Variational Monte Carlo averages a kinetic-energy estimator over configurations drawn from $\psi^2$. Two estimators share the same mean: $K=-\nabla^2\psi/(2\psi)$ and $G=|\nabla\psi|^2/(2\psi^2)$, in atomic units. Here $\psi$ is a simple two-orbital trial function for triplet H₂, with the nuclei fixed 2 bohr apart. A single value $G$ contributes $G/n$ to the mean of $n$ configurations; each grey line marks a constant contribution.

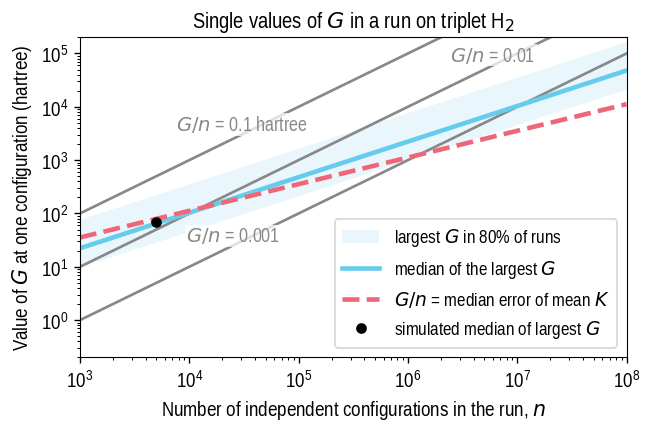

**Exercise.** You want to reduce 0.01 hartree to 0.001 hartree. By what factor must $n$ grow

1. for the median error of mean $K$;
2. for the contribution of the median largest $G$?

Use the second factor to find $\alpha$ in the tail $P(G>g)\propto g^{-\alpha}$. Is the variance of $G$ finite?

**Solution.**

1. The dashed line meets the two grey lines near $n=10^4$ and $10^6$: a factor of about 100, the usual $n^{-1/2}$.

2. The solid blue line meets them near $10^4$ and $10^7$: a factor of about 1000. So $G_{\max}/n\propto n^{-1/3}$, and $G_{\max}\propto n^{2/3}$.

The largest of $n$ values lies where $nP(G>g)\sim1$, which gives $G_{\max}\propto n^{1/\alpha}$ and $\alpha=3/2$. The tail density then falls as $g^{-5/2}$, and

$$\int^{g} g'^2\,g'^{-5/2}\,dg'\propto\sqrt g$$

grows without limit. The variance of $G$ is infinite.